Appendix A. Coulomb correction to Brownian coagulation in the continuum regime

Two charged spheres that diffuse through a gas collide at the rate of neutral spheres multiplied by b/[exp(b) − 1], where b is their electrostatic energy at contact divided by the thermal energy. This result holds under the five premises stated below.

A.1 Premises and conventions

SI units are used. The gas is at rest, has a uniform absolute temperature T and has the permittivity ε = ε₀εᵣ, where ε₀ is the vacuum permittivity and εᵣ the relative permittivity. Boltzmann's constant is k and the elementary charge is e. The gas carries two species of rigid spheres, labelled i = 1, 2, with radii aᵢ, signed charges qᵢ and number densities nᵢ. Two spheres touch when the distance r between their centres equals the contact distance

R = a₁ + a₂.   (A1)

For equal spheres R is therefore the diameter. The collision kernel K is defined so that Kn₁n₂ is the number of collisions between the two species per unit volume and unit time. It has the dimension of volume per time.

Premise 1 (continuum diffusion). Each sphere performs overdamped Brownian motion at all separations down to contact. A force F gives it the drift velocity F/ζᵢ, where the friction coefficient ζᵢ is a constant that does not depend on the position of the other sphere. The random forces on different spheres are independent. The Einstein relation for a particle in a medium at thermal equilibrium then gives the diffusion coefficients

Dᵢ = kT/ζᵢ.   (A2)

The word continuum refers to this description of the motion of the centres. No particular law for the dependence of ζᵢ on radius or gas pressure is presupposed.

Premise 2 (Coulomb interaction). Each charge is fixed and is distributed with spherical symmetry about the centre of its sphere. The spheres do not polarise each other, so that electrostatically they have the permittivity of the gas. The gas contains no screening charges, and the spheres exert no other force on each other.

Premise 3 (merging on contact). A pair merges irreversibly at its first contact. The surface r = R is thus an absorbing boundary for the diffusing pair.

Premise 4 (dilute limit). The suspension is statistically uniform and isotropic. It is taken in the limit in which the mean distance between particles is large compared with R and with the length |ℓ| defined in (A4). The relative motion of a pair is then governed by its own interaction, without external fields or third particles, and the positions of two widely separated spheres are uncorrelated.

Premise 5 (steady state). The kernel is evaluated for the stationary distribution of pair separations, with n₁ and n₂ held constant.

Premise 2 fixes the interaction energy. By Gauss's law, the potential outside the first sphere is that of a point charge at its centre. This potential is harmonic throughout the second sphere, so its average over any concentric shell of that sphere equals its value at the centre. With the zero of energy at infinite separation,

U(r) = q₁q₂/(4πεr) for r ≥ R.   (A3)

The reduced energy u = U/(kT) can be written as

u(r) = ℓ/r = bR/r, with ℓ = q₁q₂/(4πεkT) and b = ℓ/R.   (A4)

The magnitude of ℓ is the separation at which |U| equals kT, and b is the reduced energy at contact. Both are positive for like charges and negative for opposite charges.

A.2 Reduction to the relative motion

Let x₁ and x₂ be the position vectors of the two centres, and let P(x₁, x₂, t) d³x₁ d³x₂ be the expected number of unmerged pairs with a sphere of species 1 in d³x₁ and a sphere of species 2 in d³x₂ at time t. Write ∇ᵢ for the gradient with respect to xᵢ. By Premise 1, the current associated with sphere i is the sum of a diffusive part −Dᵢ∇ᵢP and a drift part −(P/ζᵢ)∇ᵢU. Equation (A2) turns this sum into

Jᵢ = −Dᵢ(∇ᵢP + P∇ᵢu).   (A5)

Pairs are conserved as long as r > R, so P obeys the continuity equation

∂P/∂t = D₁∇₁·(∇₁P + P∇₁u) + D₂∇₂·(∇₂P + P∇₂u).   (A6)

Introduce the separation vector y, of length r, and a weighted centre X:

y = x₁ − x₂, X = (D₂x₁ + D₁x₂)/D, D = D₁ + D₂.   (A7)

For each Cartesian component the Jacobian of this transformation is D₁/D + D₂/D = 1, so volume elements are preserved. The chain rule gives

∇₁ = ∇_y + (D₂/D)∇_X, ∇₂ = −∇_y + (D₁/D)∇_X.   (A8)

Consider first the diffusive terms, D₁∇₁² + D₂∇₂². The coefficient of ∇_y² is D₁ + D₂ = D. The coefficient of the mixed derivative ∇_y·∇_X is 2D₁D₂/D − 2D₂D₁/D = 0, which is the purpose of the weights in (A7). The coefficient of ∇_X² is (D₁D₂² + D₂D₁²)/D² = D₁D₂/D.

Consider next the drift terms. Since u does not depend on X, one has ∇₁u = ∇_y u and ∇₂u = −∇_y u. The two drift terms therefore combine into (D₁∇₁ − D₂∇₂)·(P∇_y u), and (A8) shows that D₁∇₁ − D₂∇₂ = D∇_y. Equation (A6) becomes

∂P/∂t = D∇_y·(∇_y P + P∇_y u) + (D₁D₂/D)∇_X²P.   (A9)

The separation thus moves like a single Brownian particle with diffusion coefficient D in the potential U.

By Premise 4, P depends neither on X nor on the direction of y. We may write P = n₁n₂g(r, t), which defines the pair distribution function g. The last term of (A9) vanishes, and in spherical coordinates the remainder reads

∂g/∂t = −(1/r²) ∂(r²j)/∂r, with j = −D(∂g/∂r + g du/dr).   (A10)

Here j is the radial current, counted positive outward. The absorbing boundary of Premise 3 and the loss of correlation in Premise 4 supply the boundary conditions

g(R, t) = 0, g(r, t) → 1 as r → ∞.   (A11)

A collision is the arrival of a pair at r = R. The number of arrivals per unit volume of X and per unit time is n₁n₂ times the inward current integrated over the contact sphere. Comparison with the definition of the kernel gives

K = −4πR²j(R).   (A12)

A.3 The steady kernel for a central potential

The steps of this section hold for any smooth reduced potential u(r) that is bounded for r ≥ R and tends to zero at infinity. The Coulomb potential (A4) meets these conditions.

With ∂g/∂t = 0, equation (A10) states that r²j does not depend on r. The same number of pairs per unit time then crosses every sphere concentric with the contact sphere, and (A12) identifies the constant: −4πr²j(r) = K. The two terms of the current combine through the integrating factor exp(u), because

dg/dr + g du/dr = exp(−u) d[g exp(u)]/dr.

The steady equation is therefore of first order:

d[g exp(u)]/dr = K exp(u)/(4πDr²).   (A13)

Integrate from R to r. The lower limit contributes nothing to the left side, since g(R) = 0 and u(R) is finite. Hence

g(r) exp[u(r)] = K I(r)/(4πD), where I(r) = ∫ from R to r of exp[u(s)] ds/s².   (A14)

The integral I(∞) converges, because exp(u) is bounded and 1/s² is integrable at infinity. As r → ∞, the left side of (A14) tends to 1 by (A11). This fixes the constant K and with it the distribution:

K = 4πD/I(∞), g(r) = exp[−u(r)] I(r)/I(∞).   (A15)

Both constants of integration have been determined by the boundary conditions, so this steady solution is unique.

For neutral spheres u = 0 and I(r) = 1/R − 1/r. The distribution is g = 1 − R/r, and the neutral kernel is

K₀ = 4πDR = 4π(D₁ + D₂)(a₁ + a₂).   (A16)

Define the stability ratio W = K₀/K, where the two kernels refer to the same radii, friction coefficients and temperature. Equations (A15) and (A16) give W = R I(∞). Now change to the variable ξ = R/s, for which ds/s² = −dξ/R. Contact corresponds to ξ = 1 and infinite separation to ξ = 0, so that

W = ∫ from 0 to 1 of exp[u(R/ξ)] dξ.   (A17)

The stability ratio is the average of exp(u) taken uniformly over the inverse separation. It contains no diffusion coefficient, because (A2) makes drift and diffusion proportional to the same factor D. A potential that is positive at every separation gives W > 1 and lowers the collision rate. A potential that is negative at every separation gives W < 1 and raises it.

A.4 The Coulomb factor

From here on ξ stands for R/r. The Coulomb energy (A4) is linear in this variable, u = bξ, and the integral in (A14) is elementary. For b ≠ 0,

I(r) = (1/R) ∫ from ξ to 1 of exp(bξ′) dξ′ = [exp(b) − exp(bξ)]/(bR).   (A18)

Setting ξ = 0 gives W = [exp(b) − 1]/b. Its reciprocal is the required correction:

K = K₀f(b), f(b) = b/[exp(b) − 1], b = q₁q₂/(4πε₀εᵣRkT).   (A19)

At b = 0, equation (A17) gives W = 1, which is also the limit of (A18), so f is continuous with f(0) = 1. No expansion in b has been made. Under Premises 1 to 5, equation (A19) holds for either sign and any magnitude of b. The charges enter through their product, so within these premises a charged sphere and a neutral one collide at the neutral rate.

Inserting (A18) into (A15) gives the steady pair distribution,

g(r) = {exp[b(1 − R/r)] − 1}/[exp(b) − 1].   (A20)

It vanishes at contact, tends to 1 at infinity and reduces to 1 − R/r as b → 0.

Substitution of (A20) into the current shows how diffusion and drift share the transport. Since r² d/dr = −R d/dξ, the inward flow through a sphere of radius r is −4πr²j = −K₀(dg/dξ + bg). Its two parts are

diffusion: K₀b exp[b(1 − ξ)]/[exp(b) − 1],
drift: −K₀b{exp[b(1 − ξ)] − 1}/[exp(b) − 1].   (A21)

Their sum is K₀b/[exp(b) − 1] at every ξ, which confirms (A19). At contact the drift part vanishes with g, and diffusion carries the whole flow. At large separation the drift part tends to −K₀b, because the Coulomb force falls as 1/r² while the area of the sphere grows as r². For like charges the collision rate is thus the difference between an inward diffusive flow and an outward drift.

A.5 Properties of the factor

Monotonicity. By (A17), W is the integral of exp(bξ) over 0 ≤ ξ ≤ 1, and dW/db is the integral of ξ exp(bξ) over the same interval. Both are positive. Hence f = 1/W is positive and strictly decreasing, with f < 1 for like charges and f > 1 for opposite charges. No finite repulsion brings the rate to zero.

Reversal of one charge. Replace b by −b in (A19) and multiply numerator and denominator by −exp(b). The result is b exp(b)/[exp(b) − 1], so that

f(−b) = exp(b) f(b) = f(b) + b.   (A22)

For b > 0, the kernels of an attracting and a repelling pair with the same magnitudes of charge therefore have the ratio exp(b) and the difference K₀b.

Hyperbolic forms. Writing exp(b) − 1 = 2 exp(b/2) sinh(b/2), and then exp(−b/2) = cosh(b/2) − sinh(b/2), gives

f(b) = exp(−b/2) (b/2)/sinh(b/2) = (b/2) coth(b/2) − b/2.   (A23)

For b > 0 one has sinh(b/2) > b/2, so f < exp(−b/2). Also W < exp(b), since the integrand exp(bξ) lies below exp(b) for ξ < 1. Together these give exp(−b) < f(b) < exp(−b/2) for like charges. Repulsion thus lowers the rate by less than the Boltzmann factor of the contact energy would.

Weak interaction. Integrating the exponential series term by term gives W = 1 + b/2 + b²/6 + …, and inversion of this series yields

f(b) = 1 − b/2 + b²/12 + O(b⁴).   (A24)

The cubic term is absent because, by (A23), f(b) + b/2 is an even function of b.

Strong repulsion. Equation (A19) can be rearranged as

f(b) = b exp(−b)/[1 − exp(−b)].   (A25)

For b > 0, the expression b exp(−b) therefore falls short of f by the fraction exp(−b) of f, and it is the asymptotic form as b → ∞.

Strong attraction. For b < 0 one has f = |b|/[1 − exp(−|b|)], and f/|b| tends to 1 as b → −∞. With (A2), (A4) and (A16), the asymptotic kernel is

K₀|b| = 4πD|ℓ| = (|q₁q₂|/ε)(1/ζ₁ + 1/ζ₂).   (A26)

At fixed friction coefficients this contains neither R nor T. It equals the area 4πr² multiplied by the speed (1/ζ₁ + 1/ζ₂)|q₁q₂|/(4πεr²) at which the Coulomb force draws the spheres together, and so it is the rate for drift without diffusion.

The limits of strong repulsion and strong attraction, b exp(−b) and |b|, are compared in the figure with the full factor (A19), plotted against |b| for like and for opposite charges. Each limit falls short of its full curve by the fraction exp(−|b|), which is 5.0 % at |b| = 3. Attraction raises the rate above the neutral value only linearly at large |b|, whereas repulsion lowers it almost exponentially, though always by less than the Boltzmann factor exp(−b).

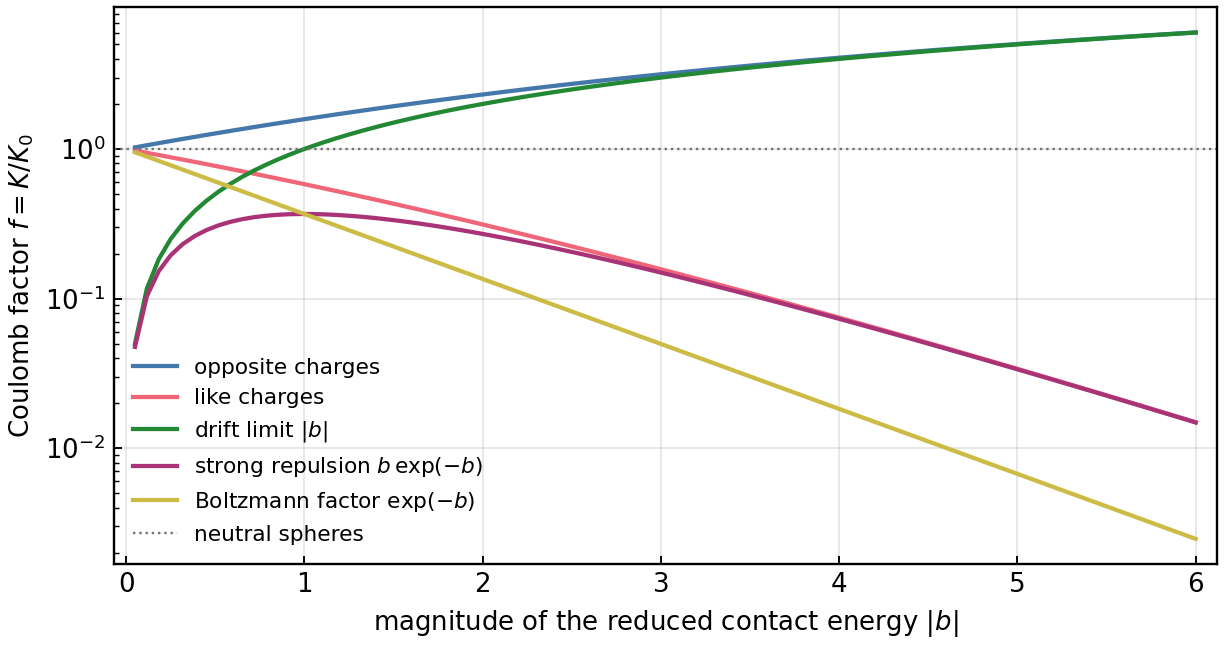

A.6 Capture of a single pair and approach to the steady state

Let S(r, t) be the probability that a pair starting at separation r has not touched by time t. According to (A9), the separation is a diffusion process with diffusion coefficient D and drift velocity −D∇_y u. Its survival probability obeys the backward Kolmogorov equation

∂S/∂t = D[∂²S/∂r² + (2/r − du/dr) ∂S/∂r] = D exp(u) (1/r²) ∂[r² exp(−u) ∂S/∂r]/∂r,   (A27)

with S(R, t) = 0 and with S(r, 0) = 1 for r > R.

Substituting g = exp(−u)S into (A10) gives j = −D exp(−u) ∂S/∂r and reproduces (A27). Suppose that the pairs initially have the Boltzmann distribution g = exp(−u) and that merging begins at t = 0. The two problems then have the same initial and boundary values, and g(r, t) = exp[−u(r)] S(r, t) at all later times.

A survival probability cannot increase with time and is bounded below by zero. It therefore has a limit S∞(r), the probability that the pair escapes without touching. To find this limit, add an outer boundary at a separation L > r. The probability of reaching L before R solves the stationary form of (A27), with the value 0 at R and 1 at L. In that equation r² exp(−u) dS/dr is constant, so the solution is I(r)/I(L). The pair leaves the finite shell between R and L with probability one, and any path that ends in contact has a finite greatest separation. Letting L → ∞ therefore gives

S∞(r) = I(r)/I(∞).   (A28)

By (A15), exp(−u)S∞ is the steady pair distribution. The stationary state of Premise 5 is thus the long-time limit of a suspension that starts from the Boltzmann distribution.

The probability of eventual capture is p = 1 − S∞. For the Coulomb potential, (A18) gives

p(r) = [exp(bR/r) − 1]/[exp(b) − 1].   (A29)

For neutral spheres this reduces to R/r. For charged spheres, expansion of the numerator shows that r p(r) tends to Rf(b) as r → ∞. A distant charged pair is therefore captured with the same probability, to leading order in 1/r, as a neutral pair of contact distance Rf(b). Inserting this effective distance in place of R in (A16) returns (A19).

The function p also measures the effect of placing the reservoir of pairs at infinity. If g is instead held at its Boltzmann value exp[−u(L)] at a finite separation L, equation (A14) gives the kernel K_L = 4πD/I(L). Consequently

(K_L − K)/K_L = 1 − I(L)/I(∞) = p(L).   (A30)

For b > 0 the function exp(bξ) − 1 is convex in ξ and vanishes at ξ = 0, so it lies below ξ[exp(b) − 1] for 0 < ξ < 1. For like charges the relative change (A30) is therefore smaller than R/L.

A.7 A population of identical charged spheres

Consider a population in which, at the instant of interest, all spheres have the same diameter R, charge q and friction coefficient ζ, and let n be their total number density. Then D = 2D₁ with D₁ = kT/ζ, the neutral kernel is K₀ = 8πD₁R, and b = q²/(4πεRkT).

A set of N identical particles contains N(N − 1)/2 distinct pairs, which approaches N²/2 for large N. The number of collisions per unit volume and time is therefore Kn²/2. Each collision replaces two particles by one, so the contribution of coagulation to the change of n is

(dn/dt)_coag = −(1/2)K₀f(b)n².   (A31)

A merged particle carries the charge 2q and has its own size and friction coefficient. Equation (A31) and the rates that follow are accordingly initial rates, valid at the instant when the population consists of identical spheres.

A population of like charges also carries a space charge nq. Let it fill a spherical cloud of uniform density, large compared with the distance between particles and free of countercharge. By Gauss's law, the mean field at a distance s from the centre of the cloud is radial and equals nqs/(3ε). It gives the particles the outward drift velocity nq²s/(3εζ). The difference between the drift velocities of two particles is nq²/(3εζ) times their separation vector. At fixed separation this vanishes as n → 0, so the kernel in the dilute limit of Premise 4 remains (A19).

The divergence of the drift velocity is nq²/(εζ), independent of position. The interior of the cloud therefore stays uniform as it expands and carries no net diffusion current. The continuity equation gives the contribution of the expansion,

(dn/dt)_exp = −q²n²/(εζ) = −(1/2)K₀bn²,   (A32)

where the second form follows from K₀b = 2q²/(εζ). Both contributions are of second order in n. Adding them and using (A22) gives

dn/dt = −(1/2)K₀[f(b) + b]n² = −(1/2)K₀f(−b)n².   (A33)

Since f(b) < 1 < f(−b) for b > 0, charging the particles slows their coagulation and yet hastens the initial fall of their number density. The share of that fall due to coagulation is f(b)/f(−b) = exp(−b). Dividing n by the magnitudes of (A31) and (A33) defines the time scales of coagulation and of the total decline:

τ_c = 2/[K₀f(b)n], τ = 2/[K₀f(−b)n].   (A34)

A.8 Numerical illustration

Take like-charged silica particles of diameter 100 nm in nitrogen at atmospheric pressure and T = 300 K, at a number density of 10⁶ cm⁻³. They are represented by a model system of identical spheres that obeys Premises 1 to 5. The model has two assumed parameters: the relative permittivity εᵣ = 1 of the gas, and the friction coefficient ζ = 6 × 10⁻¹² kg/s of one sphere, through which the nature and pressure of the gas enter the motion. The results below belong to this model.

The contact distance is R = 100 nm. Equation (A2) gives D₁ = 6.90 × 10⁻¹⁰ m²/s, and (A16) gives the neutral kernel K₀ = 1.73 × 10⁻⁹ cm³/s. For neutral spheres both time scales in (A34) equal 1150 s.

Let each sphere carry z elementary charges of the same sign. For z = 1, equation (A4) gives ℓ = e²/(4πεkT) = 55.7 nm, and for general z it follows that b = 0.557 z². The values of b and f do not depend on the assumed friction coefficient.

For z = 2, the length ℓ is 223 nm and the reduced contact energy is b = 2.23. Equation (A19) gives f = 0.269, which corresponds to a stability ratio W = 3.72 and a kernel K = 4.67 × 10⁻¹⁰ cm³/s. The factor lies between the bounds exp(−b) = 0.108 and exp(−b/2) = 0.328 derived from (A23). The mean spacing of the particles, taken as the inverse cube root of n, is 100 μm. Placing the reservoir at that separation would change the kernel by the fraction 2.7 × 10⁻⁴, according to (A30).

Equations (A19) and (A34) give the following values for one to four charges per sphere.

z | b | f(b) | K (cm³/s) | τ_c (s) | τ (s)
1 | 0.557 | 0.747 | 1.30 × 10⁻⁹ | 1540 | 884
2 | 2.23 | 0.269 | 4.67 × 10⁻¹⁰ | 4280 | 462
3 | 5.01 | 0.0336 | 5.82 × 10⁻¹¹ | 3.43 × 10⁴ | 228
4 | 8.91 | 0.00120 | 2.08 × 10⁻¹² | 9.60 × 10⁵ | 129

In the freely expanding cloud, coagulation accounts for 57.3 % of the initial decline of the number density at z = 1 and for 10.8 % at z = 2, so that expansion is the larger contribution from two charges onward. The collision rate falls to one tenth of its neutral value at the root of f(b) = 1/10, which is b = 3.61. This value lies between those for z = 2 and z = 3. Three elementary charges per sphere are thus the smallest whole number that slows the coagulation of the model particles more than tenfold.